# Quadratic donor diffusivity in germanium from singly negative donor–vacancy pairs

## Statement and conventions

Let A$^+$ be an ionised substitutional donor, such as phosphorus in germanium, and let $C(x,t)$ be the donor concentration. The model lets a donor move by one mechanism: it binds a doubly negative vacancy and travels as the pair (AV)$^-$,

$$\mathrm{A}^+ + \mathrm{V}^{2-} \rightleftharpoons (\mathrm{AV})^- .$$

The electron and hole concentrations are $n$ and $p$, the intrinsic concentration at the diffusion temperature is $n_i$, and $q>0$ is the elementary charge. The effective diffusivity is defined by the donor flux along $x$,

$$J=-D_{\rm eff}(C)\,\frac{\partial C}{\partial x},$$

and $D_i$ is its value for $C\ll n_i$. The result to be derived is

$$D_{\rm eff}=D_i\left(\frac{n}{n_i}\right)^2 h,\qquad h=1+\frac{C}{\sqrt{C^2+4n_i^2}},\qquad n=\frac{C}{2}+\sqrt{\frac{C^2}{4}+n_i^2}.$$

For $C\gg n_i$ it gives $D_{\rm eff}\to 2D_i(C/n_i)^2$.

Both derivations rest on these premises:

1. All isolated donors are ionised. Pairs are a small fraction of the donors, so the concentration of isolated A$^+$ is set equal to $C$.
2. Vacancies are in equilibrium with their sources and sinks everywhere. The crystal is uniform in composition and strain, so $n_i$ and the equilibrium concentration of neutral vacancies do not depend on $x$.
3. The crystal is locally neutral, and the charge on vacancies and pairs is left out of the balance: $n=p+C$.
4. Carriers are nondegenerate and equilibrate fast compared with donor motion.
5. Pairing is in local equilibrium, and the pair diffusivity $D_P$ does not depend on doping.

## First derivation: mass action and drift of charged pairs

This route follows the pairs themselves. It finds their local concentration, then writes their flux with diffusion and drift, and finally removes the electric field in favour of $C$.

### Concentration of pairs

A neutral vacancy takes up two electrons by $\mathrm{V}^0+2e^-\rightleftharpoons\mathrm{V}^{2-}$. For nondegenerate electrons, mass action gives $[\mathrm{V}^{2-}]\propto[\mathrm{V}^0]\,n^2$. Since $[\mathrm{V}^0]$ is fixed by equilibrium with the sources,

$$[\mathrm{V}^{2-}]=[\mathrm{V}^{2-}]_i\left(\frac{n}{n_i}\right)^2,$$

where the subscript $i$ marks the value at $n=n_i$. Mass action for the pairing reaction, with constant $K$, then gives the pair concentration

$$P=K\,C\,[\mathrm{V}^{2-}]=\kappa\,C\left(\frac{n}{n_i}\right)^2,\qquad \kappa=K[\mathrm{V}^{2-}]_i .$$

The number $\kappa$ is the ratio of pairs to isolated donors in intrinsic material. Both reactions are local and conserve charge, so the electrostatic potential cancels from their equilibrium conditions.

### Flux of pairs

Let $\psi$ be the electrostatic potential, with $\psi=0$ where $n=n_i$. Electrons in equilibrium obey

$$n=n_i\,e^{q\psi/k_BT},\qquad q\frac{\partial\psi}{\partial x}=k_BT\,\frac{\partial\ln n}{\partial x}.$$

The field is $-\partial\psi/\partial x$, and a pair has charge $-q$. The force on it is therefore $+q\,\partial\psi/\partial x$, which points towards larger $n$. By the Einstein relation its drift velocity is $D_P/k_BT$ times this force. The pair flux is the sum of diffusion and drift:

$$J=-D_P\frac{\partial P}{\partial x}+D_P P\,\frac{\partial\ln n}{\partial x}.$$

Isolated donors are immobile, so this is also the donor flux. Differentiating $P$ gives

$$\frac{\partial P}{\partial x}=\kappa\left(\frac{n}{n_i}\right)^2\left[\frac{\partial C}{\partial x}+2C\,\frac{\partial\ln n}{\partial x}\right].$$

The drift term removes one of the two contributions in $\partial\ln n/\partial x$. What remains is

$$J=-\kappa D_P\left(\frac{n}{n_i}\right)^2\left[\frac{\partial C}{\partial x}+C\,\frac{\partial\ln n}{\partial x}\right].$$

The field drives the negative pairs towards the heavily doped side, against their concentration gradient. The gradient of $n^2$ in the pair concentration outweighs this drift, and the net correction increases the flux down the donor gradient.

### Field factor

The mass-action law $np=n_i^2$ turns the neutrality condition into

$$n^2-Cn-n_i^2=0 .$$

The positive root is the expression for $n$ given above. Its derivative is

$$\frac{dn}{dC}=\frac12+\frac{C}{2\sqrt{C^2+4n_i^2}}=\frac{n}{\sqrt{C^2+4n_i^2}}.$$

Hence

$$C\,\frac{\partial\ln n}{\partial x}=\frac{C}{\sqrt{C^2+4n_i^2}}\,\frac{\partial C}{\partial x},$$

and the bracket in the flux equals $h\,\partial C/\partial x$. Therefore

$$J=-\kappa D_P\left(\frac{n}{n_i}\right)^2h\,\frac{\partial C}{\partial x}.$$

For $C\ll n_i$ both $n/n_i$ and $h$ tend to 1, which identifies $D_i=\kappa D_P$. This is the stated result.

## Second derivation: random walk of one donor and free energy of the solution

This route computes no pair flux and no electric field. It splits the diffusivity into two factors. The first is the diffusivity of a labelled donor in a uniformly doped crystal, found from its mean square displacement. The second is a thermodynamic factor, found from the curvature of the free energy.

### Displacement of a labelled donor

Consider one labelled donor in a crystal with uniform $C$ and $n$. It switches from the isolated to the paired state at rate $a$ and back at rate $b$. If it is isolated at time zero, its probability $w(s)$ of being paired at time $s$ obeys

$$\frac{dw}{ds}=a(1-w)-bw,\qquad w(s)=\theta\left[1-e^{-(a+b)s}\right],\qquad \theta=\frac{a}{a+b}.$$

Its mean square displacement along $x$ grows at the rate $2D_P$ while it is paired and does not grow while it is isolated. After a time $t$,

$$\langle x^2\rangle=2D_P\int_0^t w(s)\,ds=2D_P\theta\left[t-\frac{1-e^{-(a+b)t}}{a+b}\right].$$

For $t\gg1/(a+b)$ this becomes $2D_P\theta t$. The labelled-donor diffusivity is thus $D^*=\theta D_P$.

The fraction $\theta$ follows from the statistical weights of the two states. Turning A$^+$ into (AV)$^-$ requires one vacancy and two electrons. A vacancy in equilibrium with its sources has zero chemical potential. Let $G$ be the free energy of the conversion when the electrons come from a reservoir at the intrinsic level, with state degeneracies included in $G$. In the doped crystal the electron chemical potential, measured from that level, is $\mu_e=k_BT\ln(n/n_i)$. The ratio of weights is

$$\frac{\theta}{1-\theta}=\exp\left(-\frac{G-2\mu_e}{k_BT}\right)=e^{-G/k_BT}\left(\frac{n}{n_i}\right)^2.$$

For a small paired fraction, $\theta$ equals the right-hand side, and

$$D^*=D_i\left(\frac{n}{n_i}\right)^2,\qquad D_i=D_P\,e^{-G/k_BT}.$$

The exponent 2 counts the electrons that a donor takes up when it becomes mobile.

### Free energy of the neutral solution

Let $N$ be the density of substitutional sites, with $C\ll N$. Apart from terms linear in $C$, which add a constant to the chemical potential, the free energy per volume of donors, electrons and holes is

$$f=k_BT\left[C\left(\ln\frac{C}{N}-1\right)+n\left(\ln\frac{n}{n_i}-1\right)+p\left(\ln\frac{p}{n_i}-1\right)\right],\qquad p=n-C.$$

The carriers adjust $n$ at fixed $C$ until $f$ is a minimum:

$$\left.\frac{\partial f}{\partial n}\right|_C=k_BT\left[\ln\frac{n}{n_i}+\ln\frac{p}{n_i}\right]=0 .$$

This yields $np=n_i^2$ and hence the same $n(C)$ as before. Because $f$ is stationary in $n$, its total derivative with respect to $C$ equals the partial derivative at fixed $n$. The chemical potential of a donor together with its compensating carrier charge is

$$\mu=\frac{df}{dC}=k_BT\ln\frac{C}{N}-k_BT\ln\frac{p}{n_i}=k_BT\ln\frac{Cn}{Nn_i}.$$

A second derivative gives the thermodynamic factor

$$\frac{C}{k_BT}\,\frac{d\mu}{dC}=1+\frac{d\ln n}{d\ln C}.$$

The logarithmic derivative follows without solving for $n$. From $C=n-n_i^2/n$,

$$\frac{d\ln C}{d\ln n}=\frac{n+n_i^2/n}{n-n_i^2/n}=\frac{n+p}{n-p}.$$

Since $n-p=C$ and $(n+p)^2=(n-p)^2+4np=C^2+4n_i^2$, the factor is

$$1+\frac{n-p}{n+p}=1+\frac{C}{\sqrt{C^2+4n_i^2}}=h.$$

Here $h$ measures the curvature of the free energy. Mixing of donors supplies the 1, and the carriers that accompany the donors supply the rest.

### From the labelled donor to the donor flux

Let labelled donors of concentration $C^*$ vary in space while the total $C$, and with it $n$, stays uniform. Their chemical potential is $\mu^*=k_BT\ln C^*$ plus a constant, so

$$J^*=-D^*\frac{\partial C^*}{\partial x}=-\frac{D^*C^*}{k_BT}\,\frac{\partial\mu^*}{\partial x}.$$

The mobility of a donor under a chemical-potential gradient is therefore $D^*/k_BT$. If the steps of different donors are uncorrelated, the same mobility applies when the total concentration varies. The driving force is then $-\partial\mu/\partial x$, because each donor transfer is accompanied by the redistribution of carriers that keeps the crystal neutral. Thus

$$J=-\frac{D^*C}{k_BT}\,\frac{d\mu}{dC}\,\frac{\partial C}{\partial x}=-D_i\left(\frac{n}{n_i}\right)^2h\,\frac{\partial C}{\partial x},$$

which is the stated result again.

## Heavy-doping limit and an integrated form

Put $z=C/n_i$. For large $z$,

$$\left(\frac{n}{n_i}\right)^2=z^2+2+O(z^{-2}),\qquad h=2-\frac{2}{z^2}+O(z^{-4}).$$

Their product gives

$$D_{\rm eff}=2D_i\left(\frac{C}{n_i}\right)^2\left[1+\frac{n_i^2}{C^2}+\cdots\right].$$

The leading term is the quadratic law. Its factor 2 is the limit of $h$.

The flux can also be integrated in closed form. From the neutrality condition, $Cn=n^2-n_i^2$. The flux of the first derivation is proportional to $n\,\partial(Cn)/\partial x=2n^2\,\partial n/\partial x$, so

$$J=-\frac{2D_i}{3n_i^2}\,\frac{\partial n^3}{\partial x}.$$

In a steady state without sources, $J$ is uniform and $n^3$ varies linearly with depth. For a layer of thickness $w$ with surface concentration $C_s$, electron concentration $n_s=n(C_s)$ at that surface, and a sink that holds $C=0$ at the far side,

$$J=\frac{2D_i}{3n_i^2w}\left(n_s^3-n_i^3\right).$$

## Values for a model semiconductor

Take a model donor-doped semiconductor at 923 K with assumed values $n_i=$ 3 × 10¹⁸ cm$^{-3}$ and $D_i=$ 2 × 10⁻¹⁵ cm$^2$ s$^{-1}$ at that temperature. The table evaluates the derived formulas. Its last column is the ratio of $D_{\rm eff}$ to the limiting law $2D_i(C/n_i)^2$.

| $C$ (cm$^{-3}$) | $n/n_i$ | $h$ | $D_{\rm eff}$ (cm$^2$ s$^{-1}$) | ratio to limiting law |
|---|---|---|---|---|
| 3 × 10¹⁸ | 1.62 | 1.45 | 7.58 × 10⁻¹⁵ | 1.89 |
| 10¹⁹ | 3.61 | 1.86 | 4.84 × 10⁻¹⁴ | 1.09 |
| 2 × 10¹⁹ | 6.81 | 1.96 | 1.82 × 10⁻¹³ | 1.02 |
| 5 × 10¹⁹ | 16.7 | 1.99 | 1.12 × 10⁻¹² | 1.004 |

Between material with $n=n_i$ and material doped to 5 × 10¹⁹ cm$^{-3}$, the electrostatic potential differs by 224 mV.

The donor concentration $C$ is varied in the plot of $D_{\rm eff}$, with $n_i=$ 3 × 10¹⁸ cm$^{-3}$ and $D_i=$ 2 × 10⁻¹⁵ cm$^2$ s$^{-1}$ held fixed. The full result starts close to $D_i$ at low doping, is already well above it at $C=n_i$, and approaches the limiting law from above at high doping.

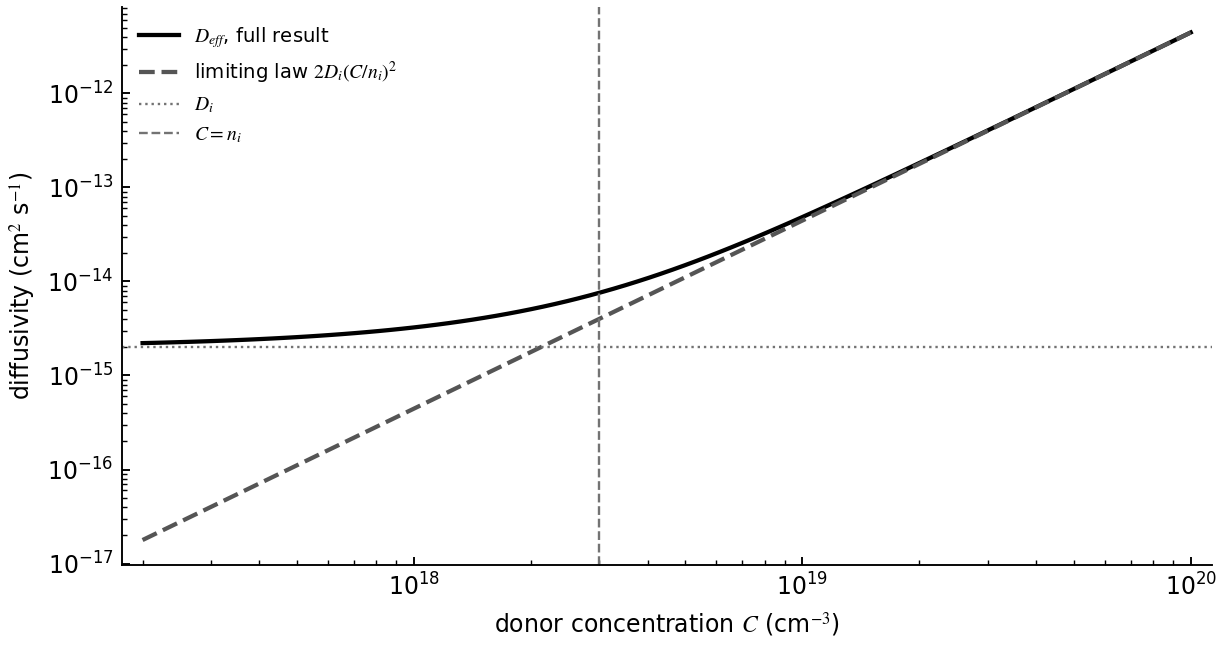

For a model layer with $w=$ 100 nm and $C_s=$ 2 × 10¹⁹ cm$^{-3}$, the steady flux is 1.26 × 10¹¹ cm$^{-2}$ s$^{-1}$. At half depth the donor concentration is 0.784 of its surface value, whereas a constant diffusivity would give one half. The profile bulges upward because $D_{\rm eff}$ falls as $C$ falls, so the same flux needs a steeper gradient near the sink.

## What each route assumes

**Mass action and drift.** This route assumes a local reaction equilibrium among donors, doubly negative vacancies and pairs. It treats the pairs as an ideal dilute species with charge $-q$ that obeys the Einstein relation. It also needs Boltzmann electrons in a potential $\psi(x)$ that varies slowly enough for local neutrality. The factor $(n/n_i)^2$ comes from the vacancy concentration, and the excess of $h$ over 1 comes from the gradient of $n^2$ less the opposing drift.

**Random walk and free energy.** This route assumes that a donor switches between two states with equilibrium weights, and that the observation time is long compared with the switching time. It takes the free energy to be that of ideal donors and nondegenerate carriers under neutrality. It further assumes linear response and uncorrelated steps of different donors, so that the mobility of a labelled donor also governs the total flux. The factor $(n/n_i)^2$ comes from the fraction of time spent paired, and $h$ comes from the curvature of the free energy.

**Pair charge.** The first route also shows which factor carries the pair charge. If the mobile pair had charge $-jq$, the donor would take up $j+1$ electrons on pairing, and $P\propto C\,n^{j+1}$. Drift would remove $j$ of the $j+1$ contributions in $\partial\ln n/\partial x$, so that

$$D_{\rm eff}=D_i\left(\frac{n}{n_i}\right)^{j+1}h .$$

The factor $h$ is the same for every $j$, and the exponent identifies the charge. The singly negative pair, $j=1$, gives the quadratic law.